\section*{Energy and variance of the screened product function for two-electron ions}

\subsection*{Problem and conventions}

Two electrons move in the field of a point nucleus of charge $Z\ge 1$ fixed at the origin. Hartree atomic units are used: lengths are in Bohr radii, energies in hartree and variances in hartree squared. The Hamiltonian is non-relativistic and independent of spin,
\begin{equation}
H = T + V, \qquad T = -\tfrac12 \left( \nabla_1^2 + \nabla_2^2 \right), \qquad V = -ZU + W,
\end{equation}
where
\begin{equation}
U = \frac{1}{r_1} + \frac{1}{r_2}, \qquad W = \frac{1}{r_{12}}, \qquad r_{12} = |\mathbf r_1 - \mathbf r_2| .
\end{equation}
The spins form a singlet, so the spatial function is symmetric. The normalised trial function, with one parameter $z>0$, is
\begin{equation}
\Psi = \phi(r_1)\,\phi(r_2) = \frac{z^3}{\pi}\, e^{-z(r_1+r_2)}, \qquad \phi(r) = \left( \frac{z^3}{\pi} \right)^{1/2} e^{-zr} .
\end{equation}
We write $\langle X\rangle = \langle\Psi|X\Psi\rangle$; for a function of position this is its average over the probability density $\Psi^2$. The variational energy and the variance are defined by
\begin{equation}
E_V = \langle H\rangle, \qquad \sigma^2 = \| (H - E_V)\Psi \|^2 = \langle H\Psi|H\Psi\rangle - E_V^2 .
\label{eq:def}
\end{equation}
The results to be proved are
\begin{equation}
E_V = z^2 - 2Zz + \frac{5z}{8},
\label{eq:E}
\end{equation}
\begin{equation}
\sigma^2 = z^2 \left[ 2(z-Z)^2 + \frac{z-Z}{2} + \frac{53}{192} \right].
\label{eq:var}
\end{equation}
Part (a) derives them from the distribution of the local energy, and part (b) from operators and Fourier transforms. Part (c) finds the minima in $z$, part (d) applies them to H$^-$ and Li$^+$, and part (e) states what each route assumes.

\subsection*{(a) First derivation: the local energy as a random variable}

\paragraph{Step 1. The local energy.}
Since $\Psi$ is positive, the local energy $E_L = H\Psi/\Psi$ is defined wherever $V$ is finite. Inserting $H\Psi = E_L\Psi$ in \eqref{eq:def} gives
\begin{equation}
E_V = \langle E_L\rangle, \qquad \sigma^2 = \langle E_L^2\rangle - \langle E_L\rangle^2 .
\end{equation}
Thus $E_V$ and $\sigma^2$ are the mean and the variance of $E_L$ when configurations are drawn from $\Psi^2$, which is the sampling that defines variational Monte Carlo. On a spherically symmetric function the Laplacian acts as $r^{-2}\partial_r r^2\partial_r$, so that
\begin{equation}
-\tfrac12 \nabla^2 e^{-zr} = \left( -\frac{z^2}{2} + \frac{z}{r} \right) e^{-zr} .
\end{equation}
The flux of $\nabla e^{-zr}$ through a sphere of radius $\epsilon$ about the origin vanishes as $\epsilon^2$, so no delta function is to be added. Summing over both electrons and adding $V$,
\begin{equation}
E_L = -z^2 + \lambda U + W, \qquad \lambda = z - Z .
\label{eq:EL}
\end{equation}

\paragraph{Step 2. Size and shape of a configuration.}
Both $\Psi^2$ and $E_L$ are functions of the three sides $r_1$, $r_2$, $r_{12}$ of the triangle formed by the particles. Let $\gamma$ be the angle between $\mathbf r_1$ and $\mathbf r_2$. Integration over the orientation of the triangle leaves the volume element $8\pi^2 r_1^2 r_2^2 \sin\gamma\, dr_1\, dr_2\, d\gamma$. At fixed $r_1$ and $r_2$ the law of cosines gives $r_{12}\, dr_{12} = r_1 r_2 \sin\gamma\, d\gamma$, and the element becomes
\begin{equation}
8\pi^2\, r_1 r_2 r_{12}\, dr_1\, dr_2\, dr_{12}, \qquad |r_1 - r_2| \le r_{12} \le r_1 + r_2 .
\end{equation}
All integrands are symmetric in the electrons, so we take $r_1\ge r_2$ and double the weight. Introduce a size $s$ and two shape variables $x$ and $y$ by
\begin{equation}
r_1 = \frac{s(1+y)}{2}, \qquad r_2 = \frac{s(1-y)}{2}, \qquad r_{12} = sx .
\end{equation}
The triangle inequalities become $0\le y\le x\le 1$, with $s = r_1 + r_2$ running independently over all positive values. The Jacobian is $s^2/2$, and the doubled volume element is $2\pi^2 s^5 x(1-y^2)\, ds\, dx\, dy$. Multiplication by $\Psi^2 = (z^6/\pi^2)\, e^{-2zs}$ gives the probability element $p(s)\, q(x,y)\, ds\, dx\, dy$, with
\begin{equation}
p(s) = \frac{(2z)^6}{120}\, s^5 e^{-2zs}, \qquad q(x,y) = \frac{15}{4}\, x\,(1-y^2) .
\end{equation}
Each factor is normalised: the first by the Euler integral for $5!$, and the second because
\begin{equation}
\int_0^1 dy\, (1-y^2) \int_y^1 x\, dx = \frac12 \int_0^1 (1-y^2)^2\, dy = \frac{4}{15} .
\end{equation}
Size and shape are therefore independent random variables.

\paragraph{Step 3. Separation of the local energy.}
In these variables $U = A/s$ and $W = B/s$, where $A$ and $B$ depend on the shape alone. Equation \eqref{eq:EL} becomes
\begin{equation}
E_L = -z^2 + \frac{Q}{s}, \qquad Q = \lambda A + B, \qquad A = \frac{4}{1-y^2}, \qquad B = \frac{1}{x} .
\label{eq:Q}
\end{equation}
By independence, the mean of $(Q/s)^m$ is the product of the means of $Q^m$ and $s^{-m}$ for $m = 1, 2$. The Euler integral gives $\langle s^{-m}\rangle = (2z)^m (5-m)!/5!$, that is,
\begin{equation}
\langle s^{-1}\rangle = \frac{2z}{5}, \qquad \langle s^{-2}\rangle = \frac{z^2}{5} .
\label{eq:size}
\end{equation}

\paragraph{Step 4. The shape averages.}
Five averages over $q$ are needed. In the first four we integrate over $x$ from $y$ to $1$ first, and in the last over $y$ from $0$ to $x$ first. Each then reduces to the integral of a polynomial:
\begin{equation}
\begin{aligned}
\langle A\rangle &= \frac{15}{2} \int_0^1 (1-y^2)\, dy = 5, \\
\langle B\rangle &= \frac{15}{4} \int_0^1 (1-y^2)(1-y)\, dy = \frac{25}{16}, \\
\langle A^2\rangle &= 60 \int_0^1 \frac12\, dy = 30, \\
\langle AB\rangle &= 15 \int_0^1 (1-y)\, dy = \frac{15}{2}, \\
\langle B^2\rangle &= \frac{15}{4} \int_0^1 \left( 1 - \frac{x^2}{3} \right) dx = \frac{10}{3} .
\end{aligned}
\label{eq:shape}
\end{equation}
It follows that
\begin{equation}
\langle Q\rangle = 5\lambda + \frac{25}{16}, \qquad \langle Q^2\rangle = 30\lambda^2 + 15\lambda + \frac{10}{3} .
\end{equation}

\paragraph{Step 5. Mean and variance.}
The mean of \eqref{eq:Q} is
\begin{equation}
E_V = -z^2 + \frac{2z}{5} \left( 5\lambda + \frac{25}{16} \right) = -z^2 + z \left( 2\lambda + \frac58 \right),
\end{equation}
which is \eqref{eq:E} once $\lambda = z - Z$ is inserted. The constant $-z^2$ does not contribute to the variance, so
\begin{equation}
\begin{aligned}
\sigma^2 &= \frac{z^2}{5} \left( 30\lambda^2 + 15\lambda + \frac{10}{3} \right) - z^2 \left( 2\lambda + \frac58 \right)^2 \\
&= z^2 \left[ (6-4)\lambda^2 + \left( 3 - \frac52 \right) \lambda + \frac23 - \frac{25}{64} \right].
\end{aligned}
\end{equation}
Since $2/3 - 25/64 = 53/192$, this is \eqref{eq:var}.

\subsection*{(b) Second derivation: operators, Fourier transforms and Poisson's equation}

\paragraph{Step 1. Decomposition of the variance.}
For Hermitian operators $X$ and $Y$ define
\begin{equation}
\mathrm{Cov}(X,Y) = \mathrm{Re}\, \langle X\Psi|Y\Psi\rangle - \langle X\rangle \langle Y\rangle, \qquad \mathrm{Var}\, X = \mathrm{Cov}(X,X) .
\end{equation}
Expanding the norm in \eqref{eq:def} with $H = T + V$ gives
\begin{equation}
E_V = \langle T\rangle + \langle V\rangle, \qquad \sigma^2 = \mathrm{Var}\, T + 2\, \mathrm{Cov}(T,V) + \mathrm{Var}\, V .
\label{eq:split}
\end{equation}
The three terms of the variance will be found separately.

\paragraph{Step 2. Transforms.}
Our convention is $\tilde f(\mathbf k) = \int f(\mathbf r)\, e^{-i\mathbf k\cdot\mathbf r}\, d^3r$, with the factor $(2\pi)^{-3}$ in the inverse transform. For a spherically symmetric function, $\tilde f(k) = (4\pi/k) \int_0^\infty r f(r) \sin kr\, dr$. For $\mu>0$,
\begin{equation}
\frac{e^{-\mu r}}{r} \to \frac{4\pi}{k^2+\mu^2}, \qquad
e^{-\mu r} \to \frac{8\pi\mu}{(k^2+\mu^2)^2}, \qquad
\frac{e^{-\mu r}}{r^2} \to \frac{4\pi}{k} \arctan\frac{k}{\mu} .
\label{eq:ft}
\end{equation}
The first is an elementary integral. The second follows from it by applying $-\partial/\partial\mu$, and the third by integrating over $\mu$ up to infinity. We also use the Wallis integrals $C_m = \int_0^{\pi/2} \cos^m\theta\, d\theta$, with $C_4 = 3\pi/16$ and $C_6 = 5\pi/32$.

\paragraph{Step 3. The kinetic energy.}
By \eqref{eq:ft}, the magnitude of the momentum of one electron has the probability density
\begin{equation}
n(k) = \frac{4\pi k^2}{(2\pi)^3}\, |\tilde\phi(k)|^2 = \frac{32 z^5 k^2}{\pi (k^2+z^2)^4} .
\label{eq:n}
\end{equation}
The substitution $k = z\tan\theta$ turns $n(k)\, dk$ into $(32/\pi) \sin^2\theta \cos^4\theta\, d\theta$. Sine and cosine may be interchanged in an integral from $0$ to $\pi/2$, so
\begin{equation}
\langle k^2\rangle = \frac{32 z^2}{\pi} (C_4 - C_6) = z^2, \qquad \langle k^4\rangle = \frac{32 z^4}{\pi}\, C_6 = 5z^4 .
\end{equation}
In momentum space $T$ multiplies by $(k_1^2 + k_2^2)/2$. The two momenta are independent because $\Psi$ is a product, so their means and variances add:
\begin{equation}
\langle T\rangle = z^2, \qquad \mathrm{Var}\, T = 2\cdot\tfrac14 \left( 5z^4 - z^4 \right) = 2z^4 .
\label{eq:T}
\end{equation}

\paragraph{Step 4. The potential energy.}
Let $\rho = \phi^2 = (z^3/\pi)\, e^{-2zr}$ be the density of one electron. The transforms of $\rho$ and of $\rho/r$ are, respectively,
\begin{equation}
F(k) = \frac{16 z^4}{(k^2+4z^2)^2}, \qquad G(k) = \frac{4z^3}{k^2+4z^2} .
\end{equation}
A transform at $k\to0$ is the integral of the function. The first and third entries of \eqref{eq:ft}, with $\mu = 2z$, therefore give
\begin{equation}
\langle r_1^{-1}\rangle = z, \qquad \langle r_1^{-2}\rangle = 2z^2 .
\end{equation}
For averages that contain $r_{12}$, the convolution theorem and Parseval's theorem give, for spherically symmetric $f$, $g$ and $w$,
\begin{equation}
\iint f(r_1)\, g(r_2)\, w(r_{12})\, d^3r_1\, d^3r_2 = \frac{1}{2\pi^2} \int_0^\infty k^2\, \tilde f\, \tilde g\, \tilde w\, dk .
\label{eq:conv}
\end{equation}
Take $w = e^{-\mu r}/r$ or $w = e^{-\mu r}/r^2$ and let $\mu\to0$, so that $\tilde w$ tends to $4\pi/k^2$ or $2\pi^2/k$. With $f$ and $g$ chosen from $\rho$ and $\rho/r$, the integrands on both sides are positive and increase as $\mu$ decreases, so the monotone convergence theorem allows the limit inside the integrals. The substitution $k = 2z\tan\theta$ gives $F = \cos^4\theta$, $G = z\cos^2\theta$ and $dk = 2z\, d\theta/\cos^2\theta$. Hence
\begin{equation}
\begin{aligned}
\langle W\rangle &= \frac{2}{\pi} \int_0^\infty F^2\, dk = \frac{4z}{\pi}\, C_6 = \frac{5z}{8}, \\
\langle W/r_1\rangle &= \frac{2}{\pi} \int_0^\infty FG\, dk = \frac{4z^2}{\pi}\, C_4 = \frac{3z^2}{4}, \\
\langle W^2\rangle &= \int_0^\infty kF^2\, dk = 4z^2 \int_0^{\pi/2} \sin\theta \cos^5\theta\, d\theta = \frac{2z^2}{3} .
\end{aligned}
\end{equation}
The positions of the two electrons are independent and identically distributed, which gives $\langle U\rangle = 2z$ and
\begin{equation}
\begin{aligned}
\mathrm{Var}\, U &= 2 \left( 2z^2 - z^2 \right) = 2z^2, \\
\mathrm{Cov}(U,W) &= 2 \left( \frac34 - \frac58 \right) z^2 = \frac{z^2}{4}, \\
\mathrm{Var}\, W &= \left( \frac23 - \frac{25}{64} \right) z^2 = \frac{53 z^2}{192} .
\end{aligned}
\label{eq:UW}
\end{equation}
For $V = -ZU + W$ it follows that
\begin{equation}
\langle V\rangle = -2Zz + \frac{5z}{8}, \qquad \mathrm{Var}\, V = z^2 \left( 2Z^2 - \frac{Z}{2} + \frac{53}{192} \right).
\label{eq:V}
\end{equation}

\paragraph{Step 5. The cross term.}
For each electron $i$, hold the other fixed, remove spheres of radius $\epsilon$ around the nucleus and around the other electron, and apply Green's first identity. The surface integrand $V\Psi\nabla_i\Psi$ is of order $1/\epsilon$ on an area of order $\epsilon^2$, and it decays exponentially at infinity. The surface terms therefore vanish as $\epsilon\to0$, leaving
\begin{equation}
\langle T\Psi|V\Psi\rangle = \frac12 \sum_i \int V\, |\nabla_i\Psi|^2\, d\tau + \frac14 \sum_i \int \nabla_i V \cdot \nabla_i (\Psi^2)\, d\tau ,
\label{eq:green}
\end{equation}
where $d\tau = d^3r_1\, d^3r_2$. Since $|\nabla_i\Psi|^2 = z^2\Psi^2$ for each electron, the first term equals $z^2\langle V\rangle = \langle T\rangle \langle V\rangle$. The second term is thus the covariance, and one more integration by parts gives
\begin{equation}
\mathrm{Cov}(T,V) = -\tfrac14 \left\langle (\nabla_1^2 + \nabla_2^2) V \right\rangle .
\end{equation}
Poisson's equation for a point charge reads $\nabla^2 (1/r) = -4\pi\delta(\mathbf r)$. Both Laplacians act on $W$, so
\begin{equation}
(\nabla_1^2 + \nabla_2^2) V = 4\pi Z \left[ \delta(\mathbf r_1) + \delta(\mathbf r_2) \right] - 8\pi\, \delta(\mathbf r_1 - \mathbf r_2) .
\end{equation}
The averages of the delta functions are the contact densities
\begin{equation}
\langle \delta(\mathbf r_1)\rangle = \rho(0) = \frac{z^3}{\pi}, \qquad \langle \delta(\mathbf r_1 - \mathbf r_2)\rangle = \int \rho^2\, d^3r = \frac{z^3}{8\pi},
\end{equation}
and therefore
\begin{equation}
\mathrm{Cov}(T,V) = -2Zz^3 + \frac{z^3}{4} .
\label{eq:TV}
\end{equation}

\paragraph{Step 6. Assembly.}
The means in \eqref{eq:T} and \eqref{eq:V} add up to \eqref{eq:E}. Inserting \eqref{eq:T}, \eqref{eq:V} and \eqref{eq:TV} in \eqref{eq:split} gives
\begin{equation}
\sigma^2 = 2z^4 + \left( \frac12 - 4Z \right) z^3 + \left( 2Z^2 - \frac{Z}{2} + \frac{53}{192} \right) z^2 .
\end{equation}
After $z^2$ is factored out, $2z^2 - 4Zz + 2Z^2$ combines into $2(z-Z)^2$ and $z/2 - Z/2$ into $(z-Z)/2$. This is \eqref{eq:var}.

\subsection*{(c) Minima of the energy and of the variance}

\paragraph{Energy.}
Completing the square in \eqref{eq:E},
\begin{equation}
E_V = (z - z_E)^2 - z_E^2, \qquad z_E = Z - \frac{5}{16} .
\label{eq:zE}
\end{equation}
The energy has a single minimum, at the nuclear charge reduced by the screening constant $5/16$. At this point \eqref{eq:zE} and \eqref{eq:var} give
\begin{equation}
E_V(z_E) = -\left( Z - \frac{5}{16} \right)^2, \qquad \sigma^2(z_E) = \frac{121}{384} \left( Z - \frac{5}{16} \right)^2 .
\label{eq:min}
\end{equation}

\paragraph{Variance.}
Completing the square in \eqref{eq:var},
\begin{equation}
\sigma^2 = z^2 \left[ 2(z-b)^2 + \frac{47}{192} \right], \qquad b = Z - \frac18 .
\end{equation}
The variance is positive for every $z>0$, so no member of the family is an eigenfunction of $H$. It tends to zero as $z\to0$, where the orbital spreads without limit and $E_V\to0$. Its infimum is thus zero and is not attained, and any minimum at positive $z$ is a local one. Differentiation gives
\begin{equation}
\frac{d\sigma^2}{dz} = 2z\, P(z), \qquad P(z) = 4z^2 - 6bz + 2b^2 + \frac{47}{192},
\end{equation}
and the roots of $P$ are
\begin{equation}
z_\pm = \frac14 \left( 3b \pm \sqrt{b^2 - \frac{47}{48}} \right).
\label{eq:zpm}
\end{equation}
They are real and distinct when
\begin{equation}
Z > Z_\sigma = \frac18 + \sqrt{\frac{47}{48}} = 1.1145 .
\end{equation}
Their sum and product are positive, so both are then positive. Since $P$ is negative between them, $z_-$ is a local maximum of the variance and $z_+$ a local minimum. For $1\le Z\le Z_\sigma$ the variance increases with $z$ throughout and has no minimum.

\paragraph{Comparison.}
At the energy minimum,
\begin{equation}
P(z_E) = \frac{121}{384} - \frac38\, z_E .
\end{equation}
This vanishes at $z_E = 121/144$, that is, at $Z = 83/72$, which is not an integer. For no integer nuclear charge is the variance stationary at the energy minimum. For $Z\ge2$ we have $P(z_E)<0$ and hence $z_- < z_E < z_+$: the local variance minimum lies at a more compact orbital than the energy minimum. By \eqref{eq:zE}, its energy is higher by $(z_+ - z_E)^2$. As $Z\to\infty$, \eqref{eq:zpm} gives $z_+ - b\to0$, so that $z_+ - z_E\to3/16$.

\subsection*{(d) Application to H$^-$ and Li$^+$}

The threshold for removing one electron is $E_{\mathrm{th}} = -Z^2/2$, the energy of the one-electron ground state with the other electron at rest at infinity. By the Rayleigh--Ritz principle, $E_V$ is an upper bound to the bottom of the spectrum of $H$, so the trial function establishes binding if $E_V < E_{\mathrm{th}}$. By \eqref{eq:min} the best member of the family does so when $Z - 5/16 > Z/\sqrt2$, or
\begin{equation}
Z > \frac{5}{16} \left( 2 + \sqrt2 \right) = 1.0669 .
\end{equation}
The hydride ion, $Z = 1$, fails this condition. Its optimum exponent is $z_E = 11/16$, and
\begin{equation}
E_V(z_E) = -\frac{121}{256} = -0.4727\ \text{hartree} .
\end{equation}
This lies above the threshold $-1/2$ by $7/256 = 0.0273$ hartree, or 0.744 eV. With this trial function H$^-$ comes out unbound for every $z$. An upper bound that lies above the threshold does not exclude a bound state of $H$, so the conclusion concerns the trial family.

The charge $Z = 1$ also lies below $Z_\sigma$. With $b = 7/8$,
\begin{equation}
P(z) = 4 \left( z - \frac{21}{32} \right)^2 + \frac{41}{768} > 0 .
\end{equation}
The variance of H$^-$ therefore has no minimum at positive $z$. Minimising it drives $z$ towards zero and the energy towards zero, away from the optimum \eqref{eq:min}.

For which nuclear charges does the variance have a minimum near that of the energy? The figure shows \eqref{eq:var} against $z$ on a logarithmic scale for $Z = 1$, $Z_\sigma$, $2$ and $3$, with vertical lines at the energy minima $z_E$ of H$^-$ and Li$^+$. The curve for H$^-$ rises through $z_E = 0.6875$ without turning, the curve for $Z_\sigma = 1.1145$ has only a horizontal inflection, and those for $Z = 2$ and $3$ have a local minimum, which for Li$^+$ lies at $z_+ = 2.8311$, just beyond $z_E = 2.6875$.

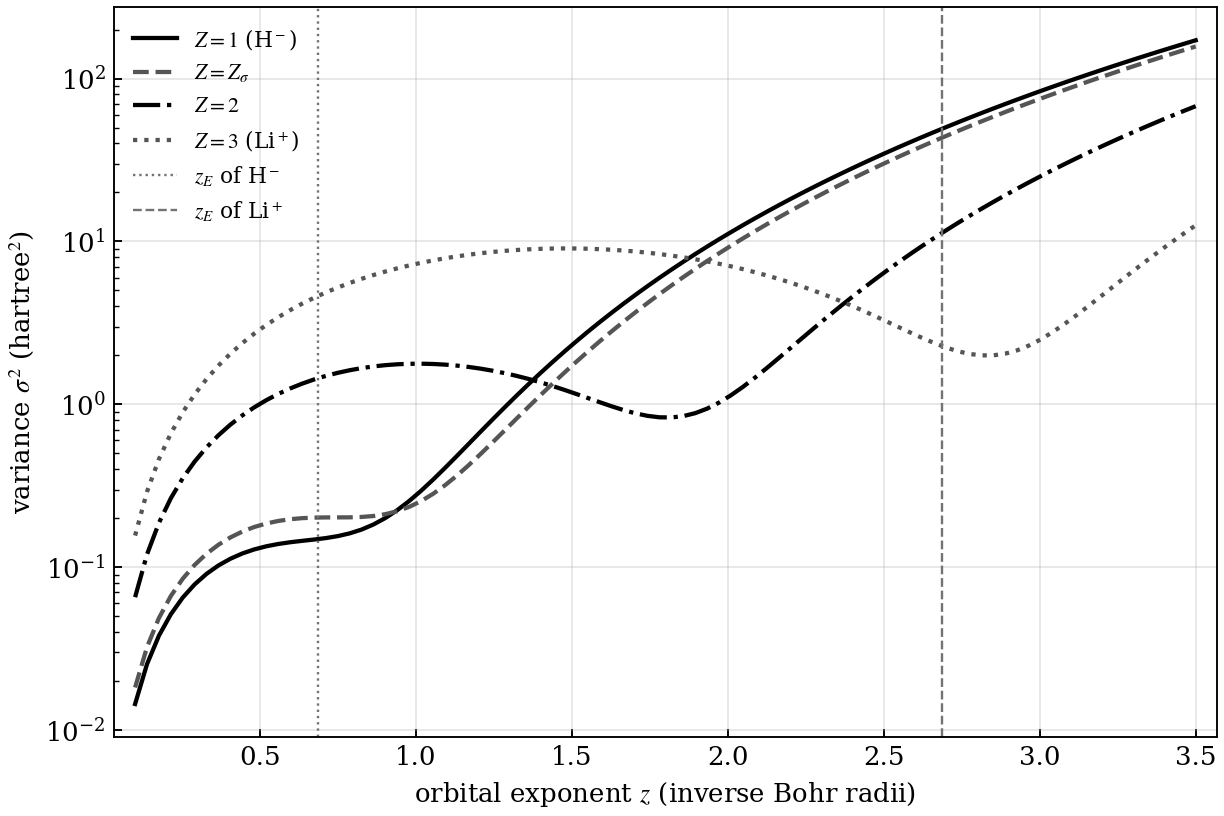

For Li$^+$, $Z = 3$, both conditions are met. Equations \eqref{eq:E}, \eqref{eq:var} and \eqref{eq:zpm} give the following values in atomic units.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & H$^-$ & Li$^+$ \\
\hline
Threshold $E_{\mathrm{th}}$ & $-0.5000$ & $-4.5000$ \\
Energy minimum $z_E$ & $0.6875$ & $2.6875$ \\
$E_V(z_E)$ & $-0.4727$ & $-7.2227$ \\
$\sigma^2(z_E)$ & $0.1489$ & $2.2759$ \\
Local variance minimum $z_+$ & none & $2.8311$ \\
$E_V(z_+)$ & none & $-7.2020$ \\
$\sigma^2(z_+)$ & none & $1.9929$ \\
\hline
\end{tabular}
\end{center}

If $M$ configurations are drawn independently from $\Psi^2$, the mean of their local energies has expectation $E_V$ and standard error $\sigma/\sqrt M$, because the variances of independent variables add. For H$^-$ at $z_E$ we have $\sigma = 0.3859$ hartree. With $M = 10000$ the standard error is 0.0039 hartree, and $E_V$ lies 7.1 standard errors above the threshold. Increasing $M$ reduces the standard error and leaves $E_V$ unchanged.

\subsection*{(e) What each route assumes}

\paragraph{Common premises.}
Both routes use a fixed point nucleus, non-relativistic kinetic energy, Coulomb interactions and a singlet state with one exponent $z>0$ for both electrons. Both take the variance as the squared norm in \eqref{eq:def}, which requires $H\Psi$ to be square integrable; the finite second moments found above establish this. Neither imposes a cusp condition: in \eqref{eq:EL} the nuclear singularities remain unless $z = Z$, and the term $1/r_{12}$ remains for every $z$.

\paragraph{The local-energy route.}
This route rests on three properties. First, $\Psi$ has no zeros, so division by $\Psi$ is allowed. Second, $\Psi^2$ depends on the configuration through $r_1 + r_2$ alone, which makes size and shape independent. Third, $E_L + z^2$ is a function of the three distances that is homogeneous of degree $-1$, which gives the form $Q/s$. The integrands in \eqref{eq:shape} are non-negative, so Tonelli's theorem permits either order of integration. The kinetic energy enters through the pointwise Laplacian, with no integration by parts.

The standard error in part (d) requires independent samples and a finite second moment, and no higher moment. The third absolute moment of $E_L$ is in fact infinite. As $x\to0$ the function $A$ stays bounded, because $y\le x$, so $Q/B\to1$, and
\begin{equation}
\langle B^3\rangle = \frac{15}{4} \int_0^1 \left( \frac1x - \frac{x}{3} \right) dx
\end{equation}
diverges logarithmically at the lower limit.

\paragraph{The operator route.}
This route uses the product form of $\Psi$, both to add one-electron variances and to apply \eqref{eq:conv}. It needs a finite $\langle k^4\rangle$, which holds because the density \eqref{eq:n} falls as $k^{-6}$. The transforms of $1/r$ and $1/r^2$ are taken as limits of screened kernels, justified by monotone convergence. The cross term uses three further properties: the surface terms in \eqref{eq:green} vanish; the ratio $|\nabla_i\Psi|/\Psi$ is constant; and $V$ obeys Poisson's equation with point sources, at which $\Psi^2$ is continuous. No local energy is formed and no configurations are sampled.

\paragraph{Agreement of the intermediate results.}
The two routes share no evaluated integral, so each checks the other term by term. Equations \eqref{eq:size} and \eqref{eq:shape} give $\langle U\rangle = 2z$, $\langle W\rangle = 5z/8$, $\langle U^2\rangle = 6z^2$, $\langle UW\rangle = 3z^2/2$ and $\langle W^2\rangle = 2z^2/3$, which reproduce \eqref{eq:UW}. In the first route the kinetic part of the local energy is $-z^2 + zU$, so that
\begin{equation}
\begin{aligned}
\mathrm{Var}\, T &= z^2\, \mathrm{Var}\, U = 2z^4, \\
\mathrm{Cov}(T,V) &= z \left[ -Z\, \mathrm{Var}\, U + \mathrm{Cov}(U,W) \right] = -2Zz^3 + \frac{z^3}{4} .
\end{aligned}
\end{equation}
These equal \eqref{eq:T}, obtained from the momentum distribution, and \eqref{eq:TV}, obtained from the contact densities.